# Noncommuting coordinates from Landau level projection

**Conventions.** A particle of mass $m$ and charge $q$, of either sign, moves in the $xy$ plane. It feels a smooth, static potential energy $V(x,y)$ and a uniform magnetic field along $+z$, given by a static vector potential with $B=\partial_xA_y-\partial_yA_x>0$. The axes are right-handed, the units are SI, $e>0$ is the elementary charge and $h=2\pi\hbar$. We abbreviate

$$s=\operatorname{sgn}q,\qquad \ell=\sqrt{\frac{\hbar}{|q|B}},\qquad \omega_c=\frac{|q|B}{m},$$

so that $\hbar/(qB)=s\ell^2$. Poisson brackets are normalised by $\{x,p_x\}=\{y,p_y\}=1$, and repeated Cartesian indices are summed.

## Problem 1. What goes with the mass

Set $m=0$ in $L=\tfrac12m\dot{\mathbf r}^2+q\mathbf A\cdot\dot{\mathbf r}-V$. Find the motion, the momenta and the Hamiltonian.

**Solution.** The Euler–Lagrange equations are

$$m\ddot x=qB\dot y-\partial_xV,\qquad m\ddot y=-qB\dot x-\partial_yV.\tag{1}$$

At $m=0$ they become

$$\dot x=-\frac{\partial_yV}{qB},\qquad \dot y=\frac{\partial_xV}{qB}.\tag{2}$$

*Beside (2): the path.* Since $\dot x\,\partial_xV+\dot y\,\partial_yV=0$, the particle follows a level line of $V$. If the force is electric, $-\nabla V=q\mathbf E$, the charge cancels and the velocity is the drift $\mathbf E\times\mathbf B/B^2$.

*Beside (2): the initial data.* Equations (1) need a position and a velocity, four numbers in all. Equations (2) need two. The plane itself has become the phase space.

*The momenta.* Without the mass term, $\mathbf p=\partial L/\partial\dot{\mathbf r}=q\mathbf A$. These relations contain no velocity and cannot be solved for one. They are constraints,

$$\chi_i=p_i-qA_i\approx0,\tag{3}$$

where $\approx$ marks an equality to be imposed after Poisson brackets have been evaluated. On the constraint surface the Hamiltonian is $\mathbf p\cdot\dot{\mathbf r}-L=V$.

## Problem 2. The bracket of the coordinates

Show that the constraints (3) are second class, find the Dirac bracket of $x$ and $y$, and quantise it.

**Solution.** The constraints have the bracket $\{\chi_x,\chi_y\}=q(\partial_xA_y-\partial_yA_x)=qB$. The matrix $C_{ij}=\{\chi_i,\chi_j\}$ and its inverse are therefore

$$C=qB\begin{pmatrix}0&1\\-1&0\end{pmatrix},\qquad C^{-1}=\frac1{qB}\begin{pmatrix}0&-1\\1&0\end{pmatrix}.\tag{4}$$

Constraints with an invertible bracket matrix are, by definition, second class.

*Beside (4): no further constraints.* With the total Hamiltonian $V+\lambda_j\chi_j$ the velocities are $\dot r_i=\lambda_i$. Preserving (3) in time requires $-\partial_iV+C_{ij}\lambda_j=0$. This fixes both multipliers and returns (2), so no new constraint arises.

*The bracket.* The Dirac bracket is

$$\{f,g\}_D=\{f,g\}-\{f,\chi_i\}(C^{-1})_{ij}\{\chi_j,g\}.$$

It vanishes when either argument is a constraint, so (3) may be used inside it. With $\{x,\chi_x\}=1$ and $\{\chi_y,y\}=-1$,

$$\{x,y\}_D=(C^{-1})_{xy}=-\frac1{qB}.\tag{5}$$

The gauge has dropped out, and $\dot x=\{x,V\}_D$, $\dot y=\{y,V\}_D$ reproduce (2).

*Beside (5): a factor of two.* In the symmetric gauge $\mathbf A=\tfrac12B(-y,x)$ one constraint reads $p_x=-qBy/2$. Inserting it into $\{x,p_x\}=1$ would give twice the value (5). That step imposes a constraint inside a Poisson bracket, which (3) forbids. The bracket that admits the substitution has $\{x,p_x\}_D=\tfrac12$ in this gauge, in agreement with (5).

*Quantisation.* Replacing the Dirac bracket by the commutator divided by $i\hbar$ gives

$$[x,y]=-\frac{i\hbar}{qB}=-is\ell^2.\tag{6}$$

Robertson's inequality then gives $\Delta x\,\Delta y\ge\ell^2/2$.

## Problem 3. The same commutator with the mass kept

For $m>0$ the operators $x$ and $y$ commute. Show that their projections onto one Landau level obey (6).

**Solution.** The kinetic momentum $\boldsymbol\pi=\mathbf p-q\mathbf A$ satisfies $[\pi_x,\pi_y]=i\hbar qB$ and $[x,\pi_x]=[y,\pi_y]=i\hbar$. Split the position as $\mathbf r=\mathbf R+\boldsymbol\eta$, with the guiding centre $\mathbf R=(X,Y)$ and the cyclotron radius vector $\boldsymbol\eta$ defined by

$$X=x+\frac{\pi_y}{qB},\quad Y=y-\frac{\pi_x}{qB},\quad \boldsymbol\eta=\frac{(-\pi_y,\pi_x)}{qB}.\tag{7}$$

In $[X,Y]$ the two cross terms give $-i\hbar/(qB)$ each, and the term with two momenta gives $+i\hbar/(qB)$. In $[X,\pi_x]$ and $[Y,\pi_y]$ the two contributions cancel. Altogether,

$$[X,Y]=-is\ell^2,\quad[\eta_x,\eta_y]=+is\ell^2,\quad[R_i,\pi_j]=0.\tag{8}$$

*Beside (8): two independent pairs.* In a gauge linear in $\mathbf r$, the passage from $(\mathbf r,\mathbf p)$ to $(\mathbf R,\boldsymbol\pi)$ is linear and invertible. The Hilbert space is thus the tensor product of a cyclotron factor and a guiding-centre factor. On the first, $a=\ell(\pi_x+is\pi_y)/(\sqrt2\,\hbar)$ obeys $[a,a^\dagger]=1$, and

$$\frac{\boldsymbol\pi^2}{2m}=\hbar\omega_c\left(a^\dagger a+\tfrac12\right),\quad \eta_x=\frac{i\ell}{\sqrt2}(a-a^\dagger),\quad \eta_y=\frac{s\ell}{\sqrt2}(a+a^\dagger).\tag{9}$$

Landau level $n$ is the number state $|n\rangle$ times the whole guiding-centre factor. Let $P_n$ project onto it.

*The projection.* By (9), $\boldsymbol\eta$ changes $n$ by one, so $P_n\boldsymbol\eta P_n=0$. Since $\mathbf R$ commutes with $P_n$, we have $P_n\mathbf rP_n=\mathbf RP_n$ and

$$[P_nxP_n,\,P_nyP_n]=-is\ell^2P_n.\tag{10}$$

The coordinates of the massless theory are the guiding-centre coordinates.

*Beside (10): the missing part.* In the full space $[x,y]=[X,Y]+[\eta_x,\eta_y]=0$. The second commutator is built from transitions to the levels $n\pm1$ and back, and the projection removes those intermediate states.

If the levels $0$ to $M$ are kept, the truncated ladder operators obey $[a,a^\dagger]=1-(M+1)P_M$. The projected coordinates then have the commutator $-is\ell^2(M+1)P_M$. It vanishes on states with no weight in the highest level kept, and it reduces to (10) for $M=0$.

*Beside (10): the role of the mass.* No limit was taken in (10). The mass enters the dynamics: the matrix elements of $V$ between levels depend on $\ell$ and not on $m$, while the gap $\hbar\omega_c$ grows without bound as $m\to0$. The ratio that governs the mixing of levels therefore tends to zero.

## Problem 4. Counting states

Represent (6) on wave functions and find the number of states per unit area in one level.

**Solution.** On square-integrable functions of the single variable $X$, the operator $Y=is\ell^2\partial_X$ gives $[X,Y]=-is\ell^2$. Thus $-qBY$ is the momentum conjugate to $X$.

*No finite matrices.* A commutator of finite matrices has zero trace, and a nonzero multiple of the identity does not. A level on the infinite plane must therefore hold infinitely many states, and the quantity to count is their density.

*The count.* Choose $\mathbf A=(0,Bx)$ and make $y$ periodic with period $L_y$. Then $\pi_y=p_y-qBx$, and (7) gives $X=p_y/(qB)$. The momentum takes the values $p_y=\hbar k$ with $k$ a multiple of $2\pi/L_y$, so the centres $X=s\ell^2k$ are spaced by $2\pi\ell^2/L_y$. A strip of width $L_x$ contains $L_xL_y/(2\pi\ell^2)$ of them, to within one. For a wide strip the density is

$$n_B=\frac1{2\pi\ell^2}=\frac{|q|B}{h}.\tag{11}$$

*Beside (11): the phase-space cell.* An area $h$ in the canonical plane $(X,-qBY)$ is an area $h/(|q|B)$ in the plane $(X,Y)$. Equation (11) is the rule of one state per cell $h$.

## Problem 5. A harmonic trap, solved twice

Find the levels for $V=Kr^2/2$ with $K>0$, first from (6) and then at finite mass. Compare the two as $m\to0$.

**Solution.** The massless Hamiltonian is $K(X^2+Y^2)/2$. The operator $b=(X-isY)/(\sqrt2\,\ell)$ obeys $[b,b^\dagger]=1$, and $X^2+Y^2=\ell^2(2b^\dagger b+1)$. The levels are

$$E_\nu=\hbar\omega_d\left(\nu+\tfrac12\right),\qquad \omega_d=\frac{K}{|q|B},\qquad \nu=0,1,2,\dots\tag{12}$$

*Beside (12): two checks.* The frequency $\omega_d$ is the angular speed with which (2) carries the particle round the origin. The eigenvalues of the enclosed area $\pi(X^2+Y^2)$ are spaced by $2\pi\ell^2$, which confirms (11).

*With the mass.* In the symmetric gauge, with $L_z=xp_y-yp_x$,

$$H=\frac{\mathbf p^2}{2m}+\frac12m\Omega^2r^2-\frac{s\omega_c}{2}L_z,\qquad\Omega^2=\frac{\omega_c^2}{4}+\frac Km.$$

The first two terms form an isotropic oscillator. Its two kinds of circular quanta, with numbers $n$ and $\nu$, give the energy $\hbar\Omega(n+\nu+1)$ and the angular momentum $sL_z=\hbar(\nu-n)$. With $\omega_-=\Omega-\omega_c/2$,

$$E_{n\nu}=\hbar\omega_c\left(n+\tfrac12\right)+\hbar\omega_-(n+\nu+1).\tag{13}$$

The slow frequency solves $m\omega_-^2+|q|B\omega_-=K$, so

$$\omega_-=\omega_d\left(1-\frac{\omega_d}{\omega_c}+\dots\right).$$

The small parameter behind "dropping the mass" is here $\omega_d/\omega_c=mK/(qB)^2$.

*Beside (13): what the limit leaves.* The cyclotron energy diverges as $m\to0$ and has to be subtracted. The remainder tends to

$$\hbar\omega_d\left(\nu+\tfrac12\right)+\hbar\omega_d\left(n+\tfrac12\right).$$

The spacing agrees with (12), but a constant is left over even for $n=0$. It is the potential energy of the cyclotron orbit: (9) gives $\langle n|\boldsymbol\eta^2|n\rangle=(2n+1)\ell^2$, and $K/2$ times this is $\hbar\omega_d(n+\tfrac12)$. Projecting $V$ is thus a different operation from inserting the projected coordinates into $V$.

As the mass goes to zero, the three lowest levels with $n=0$ flatten out at 1, 2 and 3 times $\hbar\omega_d$, each half a quantum above its value in (12). The curves show (13), less the cyclotron energy $\hbar\omega_c/2$, against $\omega_d/\omega_c$ at fixed $K$ and $B$, and the horizontal line marks the lowest level of (12). Once $\omega_d/\omega_c$ is no longer small, the spacing $\hbar\omega_-$ falls well below the massless value $\hbar\omega_d$.

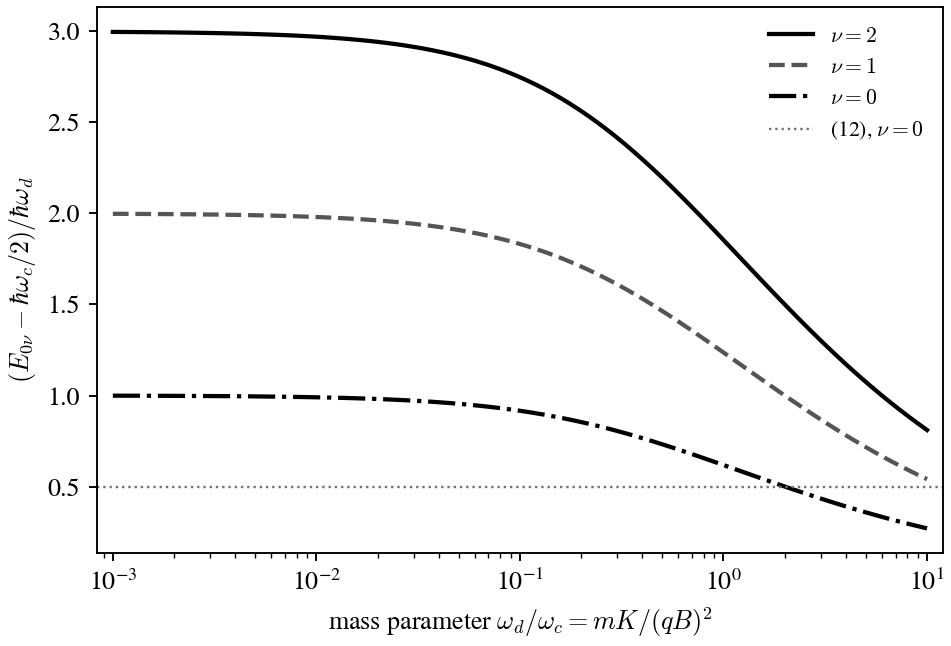

## Problem 6. Projecting a general potential

Find $P_nVP_n$ and the motion it generates. Assume that the matrix elements of $V$ between different levels are small compared with the level spacing, and work to first order in $V$.

**Solution.** Write $V=\int d^2k\,\hat V(\mathbf k)e^{i\mathbf k\cdot\mathbf r}$, where $\hat V$ may be a distribution. By (8) each plane wave factorises into $e^{i\mathbf k\cdot\mathbf R}e^{i\mathbf k\cdot\boldsymbol\eta}$. By (9), $\mathbf k\cdot\boldsymbol\eta=\kappa a+\kappa^*a^\dagger$ with $|\kappa|^2=k^2\ell^2/2$. The Baker–Campbell–Hausdorff formula gives

$$e^{i\mathbf k\cdot\boldsymbol\eta}=e^{-|\kappa|^2/2}e^{i\kappa^*a^\dagger}e^{i\kappa a}.$$

In the state $|n\rangle$, the terms with $j$ lowering and $j$ raising operators contribute $\binom nj(-|\kappa|^2)^j/j!$. Their sum is the Laguerre polynomial $L_n(|\kappa|^2)$, so

$$F_n(k)=\langle n|e^{i\mathbf k\cdot\boldsymbol\eta}|n\rangle=e^{-k^2\ell^2/4}L_n(k^2\ell^2/2).\tag{14}$$

Within level $n$ the Hamiltonian is the Landau energy plus

$$\bar V_n(\mathbf R)=\int d^2k\,\hat V(\mathbf k)F_n(k)\,e^{i\mathbf k\cdot\mathbf R}.\tag{15}$$

*Beside (15): the ordering.* The commutator (6) does not say how to order $X$ and $Y$ in a function of both. The projection settles this: the single exponential in (15) orders them symmetrically, after $V$ has been smoothed by $F_n$.

*Beside (15): the constant of Problem 5.* Expanding (14) in $k$ gives

$$\bar V_n=V+\tfrac14(2n+1)\ell^2\,\nabla^2V+\dots$$

For the trap the series ends here. With $\partial_x^2V=\partial_y^2V=K$ the added term is $\hbar\omega_d(n+\tfrac12)$, as found from (13).

*The motion.* From (8), $[Y,e^{i\mathbf k\cdot\mathbf R}]=is\ell^2\partial_Xe^{i\mathbf k\cdot\mathbf R}$, and the relation with $X$ and $Y$ interchanged has the opposite sign. The Heisenberg equations are therefore

$$\dot X=-\frac{\partial_Y\bar V_n}{qB},\qquad\dot Y=\frac{\partial_X\bar V_n}{qB}.\tag{16}$$

These are the drift equations (2) with the smoothed potential.

## Problem 7. A sheet with no mass term to drop

Define a model graphene sheet as $g$ independent copies of the Hamiltonian

$$H=H_0+V,\qquad H_0=v(\sigma_x\pi_x+\sigma_y\pi_y),\qquad q=-e,$$

where $\sigma_x$ and $\sigma_y$ are Pauli matrices. The velocity $v$ and the number $g$ of spin and valley copies are assumed parameters. The model has no Zeeman term, no interaction between electrons and no scattering between copies. Find its Landau levels and its projected coordinates.

**Solution.** Now $s=-1$ and $a=\ell(\pi_x-i\pi_y)/(\sqrt2\,\hbar)$, so

$$H_0=\varepsilon_1\begin{pmatrix}0&a\\a^\dagger&0\end{pmatrix},\qquad\varepsilon_1=\frac{\sqrt2\,\hbar v}{\ell}.$$

Using $a|n\rangle=\sqrt n\,|n-1\rangle$, we find for integer $N$ the energies and spinors

$$\varepsilon_N=\operatorname{sgn}(N)\sqrt{|N|}\,\varepsilon_1,\quad\Psi_0=\begin{pmatrix}0\\|0\rangle\end{pmatrix},\quad\Psi_{N\ne0}=\frac1{\sqrt2}\begin{pmatrix}|n-1\rangle\\\operatorname{sgn}(N)\,|n\rangle\end{pmatrix},\tag{17}$$

with $n=|N|$.

*Beside (17): what carries over.* Equations (7) and (8) made no use of the kinetic energy. Since $H_0$ is built from $\boldsymbol\pi$, it commutes with $X$ and $Y$. Each spinor component is a single number state, so $\boldsymbol\eta$ has zero expectation value in every $\Psi_N$. The projected coordinates are again $X$ and $Y$, with

$$[X,Y]=+i\ell^2,$$

and each copy has $n_B=eB/h$ states per unit area in each level. Equations (15) and (16) hold with the form factor $F_0$ for $N=0$ and $(F_n+F_{n-1})/2$ otherwise. The gaps between the $\varepsilon_N$ take the place of $\hbar\omega_c$.

*Beside (17): second order in the level $N=0$.* Let $V$ depend on $x$ alone. Then $X$ is conserved, and at fixed $X$ the levels of one copy are nondegenerate. The matrix elements are

$$\langle\Psi_N|V|\Psi_0\rangle=\operatorname{sgn}(N)\,\frac{\langle n|V|0\rangle}{\sqrt2}.$$

The levels $N$ and $-N$ have equal squared elements and opposite energy denominators. Their contributions to the second-order shift cancel in pairs, so the projected energy of the level $N=0$ is correct through second order in $V$.

## Problem 8. What carries the drift

In the model sheet the velocity operator is $\dot y=[y,H]/(i\hbar)=v\sigma_y$, whose expectation value in $\Psi_0$ is zero. Yet for a uniform electric field $\mathcal E$ along $x$, that is $V=e\mathcal Ex$, equation (16) gives $\dot Y=-\mathcal E/B$. Reconcile the two statements for $|\mathcal E|<vB$.

**Solution.** Put $\xi=\eta_x$. By (7), $\pi_y=eB\xi$, and since $[\xi,\pi_x]=i\hbar$ we may take $\pi_x=-i\hbar\partial_\xi$. With $\beta=\mathcal E/(vB)$,

$$H=v\left(-i\hbar\sigma_x\partial_\xi+eB\xi\,\sigma_y+\beta eB\xi\right)+e\mathcal EX.$$

The bracket acts on the cyclotron factor and the spinor index, and the last term acts on the guiding-centre factor.

Try a constant spinor times $e^{-\gamma\xi^2/(2\ell^2)}$. On such a function the bracket acts as $eB\xi\,(i\gamma\sigma_x+\sigma_y+\beta)$. This matrix has the determinant $\beta^2+\gamma^2-1$, so it has a null vector for $\gamma=\sqrt{1-\beta^2}$. The resulting state,

$$\psi\propto\begin{pmatrix}i\beta\\1+\gamma\end{pmatrix}e^{-\gamma\xi^2/(2\ell^2)},\tag{18}$$

is normalisable for $|\beta|<1$ and tends to $\Psi_0$ as $\beta\to0$. Its energy is $e\mathcal EX$, the projected value, with no expansion in the field. Its velocity is

$$\langle v\sigma_y\rangle=-v\,\frac{2\beta(1+\gamma)}{\beta^2+(1+\gamma)^2}=-v\beta=-\frac{\mathcal E}{B}.$$

*Beside (18): the order of operations.* The velocity comes from the upper spinor component, which is of first order in the field and belongs to the levels $N\ne0$. Projecting the operator $\dot y$ onto $\Psi_0$ discards this admixture. Projecting $y$ first and then using $[X,Y]=i\ell^2$ retains its effect. The noncommuting coordinates thus give the drift without any calculation of the admixed state.

## Problem 9. Drift along a graphene p–n junction

Give the model sheet the total electrostatic potential energy

$$V(x)=U\operatorname{erf}(x/w),$$

with the Fermi energy at zero and at zero temperature. The side $x<0$, where the band crossing lies below the Fermi energy, is n-type, and the side $x>0$ is p-type. The field is $B$ = 10 T. The assumed parameters are $v$ = 1.0 × 10⁶ m/s, $g$ = 4, $U$ = 40 meV and $w$ = 30 nm; all numbers below are results of this model.

Using the projected Hamiltonian, find (a) the levels that cross the Fermi energy, (b) the drift velocity and the time to travel a length $L_y$ = 1000 nm along the junction, and (c) the current added when the chemical potential of the junction states is raised by $\delta\mu$ = 1 meV.

**Solution.** The magnetic length is $\ell$ = 8.11 nm, the first gap is $\varepsilon_1$ = 115 meV, and (11) gives $n_B$ = 2.42 × 10¹¹ cm⁻² per level and copy.

**(a)** The shift of each level is an average of $V$ over a normalised probability distribution, so it lies between $-U$ and $U$. Since $U<\varepsilon_1$, the levels $N\ge1$ stay empty and the levels $N\le-1$ stay full. The level $N=0$ remains to be examined.

*The smoothing.* The form factor $F_0$ is the Fourier transform of the weight $e^{-\xi^2/\ell^2}/(\sqrt\pi\,\ell)$. The slope $V'$ is a Gaussian proportional to $e^{-x^2/w^2}$, and the squared widths of Gaussians add under convolution. The smoothed potential is odd like $V$, which fixes the constant of integration. The energy of the level is therefore

$$E_0(X)=U\operatorname{erf}(X/W),\qquad W=\sqrt{w^2+\ell^2},\tag{19}$$

with $W$ = 31.1 nm. It crosses the Fermi energy at $X=0$, and the level is full for $X<0$ and empty for $X>0$. Taking the half-filled level as neutral, the n side far from the junction has an electron density $gn_B/2$ = 4.84 × 10¹¹ cm⁻², and the p side has the same density of holes.

**(b)** Equations (16) with $q=-e$ give

$$\dot X=0,\qquad\dot Y=-\frac{E_0'(X)}{eB}=-u\,e^{-X^2/W^2},\qquad u=\frac{2U}{\sqrt\pi\,eBW}.\tag{20}$$

A guiding centre keeps its distance from the junction and moves along $-y$, whichever side it is on.

| $X/W$ | $X$ (nm) | $E_0$ (meV) | $\dot Y$ (km/s) |
|---|---|---|---|
| $1/2$ | 15.5 | 20.8 | −113 |
| $1$ | 31.1 | 33.7 | −53.4 |
| 2 | 62.2 | 39.8 | −2.66 |

At the Fermi energy the speed is $u$ = 145 km/s, and the travel time is $L_y/u$ = 6.89 ps. The unsmoothed equations (2) would give the larger speed 150 km/s, since they have $w$ in place of $W$.

*Beside (20): position as momentum.* By Problem 4, $X=-\ell^2k$, where $k$ is the wave number along the junction in the gauge $\mathbf A=(0,Bx)$. The energy profile (19) across the junction is therefore also the dispersion relation along it. Its group velocity $\hbar^{-1}dE_0/dk=-\ell^2E_0'/\hbar$ is again (20). Because $E_0$ increases monotonically, each copy has one channel at the Fermi energy, and it runs in one direction.

*Beside (20): the premise of weak mixing.* From $[a,V]=-i\ell V'/\sqrt2$ follows $|\langle1|V|0\rangle|=\ell E_0'/\sqrt2$. By Problem 7, each of the levels $N=\pm1$ is then admixed with an amplitude of modulus $\ell E_0'/(2\varepsilon_1)$. This is largest at $X=0$, where it equals $u/(2\sqrt2\,v)$ = 0.0513, which is less than a tenth.

**(c)** Since $\delta\mu<U$ and $\delta\mu<\varepsilon_1-U$, the added electrons all enter the level $N=0$. They fill the strip from $X=0$ to the point $X_\mu$ at which $E_0(X_\mu)=\delta\mu$, here $X_\mu$ = 0.689 nm. The added current along $+y$ is charge times density times velocity, integrated across this strip:

$$\delta I=g(-e)\,n_B\int_0^{X_\mu}\dot Y\,dX=\frac{ge}{h}\int_0^{X_\mu}E_0'(X)\,dX=\frac{ge}{h}\,\delta\mu.\tag{21}$$

Its value is $\delta I$ = 155 nA.

*Beside (21): what cancels.* The density (11) is proportional to $1/\ell^2$ and the drift (20), at a given slope $E_0'$, to $\ell^2$, because both come from $[X,Y]=i\ell^2$. Their product is $-E_0'/h$. Its integral across the strip, $-\delta\mu/h$, contains neither the field nor the width of the junction. In terms of the voltage $\delta\mu/e$, the drifting guiding centres carry the conductance $ge^2/h$ = 0.155 mS.